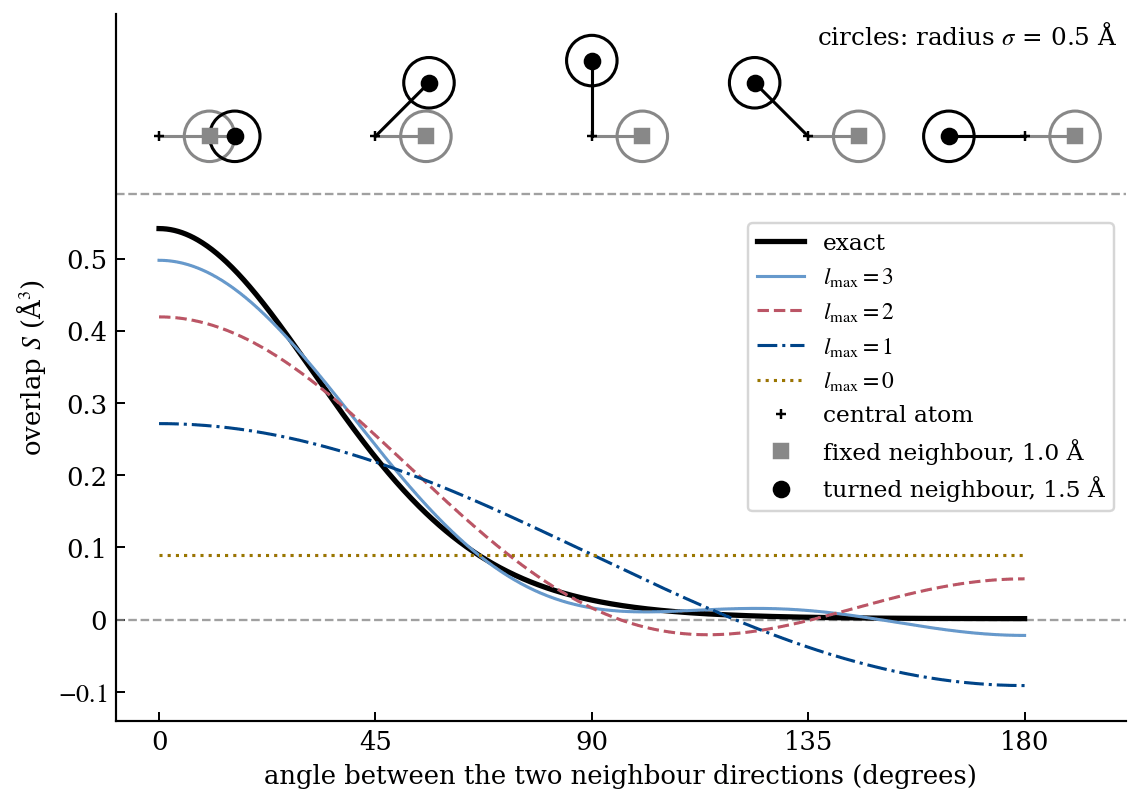

The smooth overlap of atomic positions (SOAP) compares two atomic environments by laying their Gaussian-smeared neighbour densities on a common centre and averaging a power of the overlap $S$ over all rotations. In this model case, evaluated in closed form, each environment has a single neighbour, so $S$ depends only on the angle $\theta$ between the two directions:

$$S(\theta)=\sum_{l=0}^{\infty} s_l\,P_l(\cos\theta).$$

The setting $l_{\max}$ cuts this sum off. Since every Legendre polynomial $P_l$ equals 1 at $\theta=0$, the coefficients can be read at the left edge of the plot: $s_0$ is the height of the dotted line, and each later $s_l$ is the step up to the next truncated curve. At the right edge the same steps return with sign $(-1)^l$.

These steps also give the rotational average of $S^2$, the quantity that the SOAP power spectrum encodes. The polynomials are orthogonal over the sphere, and $P_l^2$ averages to $1/(2l+1)$, so

$$K_2=\langle S^2\rangle=\sum_l \frac{s_l^2}{2l+1}.$$

The first two terms are $0.09^2+0.18^2/3\approx0.019\ \text{Å}^6$. Read the next two steps yourself, and the sum reaches about $0.024\ \text{Å}^6$. The exact value is $0.0245\ \text{Å}^6$.

Compare that agreement with the gap still open between the light blue and black curves at $\theta=0$. The kernel converges sooner than the peak because its error is the mean of the squared misfit, weighted by $\sin\theta$. The misfit is largest at perfect alignment, where there is almost no solid angle.

How large $l_{\max}$ must be depends on the smearing width $\sigma$. For neighbour distances $r$ and $r'$, the black curve is proportional to $\exp(rr'\cos\theta/2\sigma^2)$. Halving $\sigma$ raises the factor before $\cos\theta$ from 3 to 12, which makes the peak about half as wide, and more values of $l$ are needed to build it.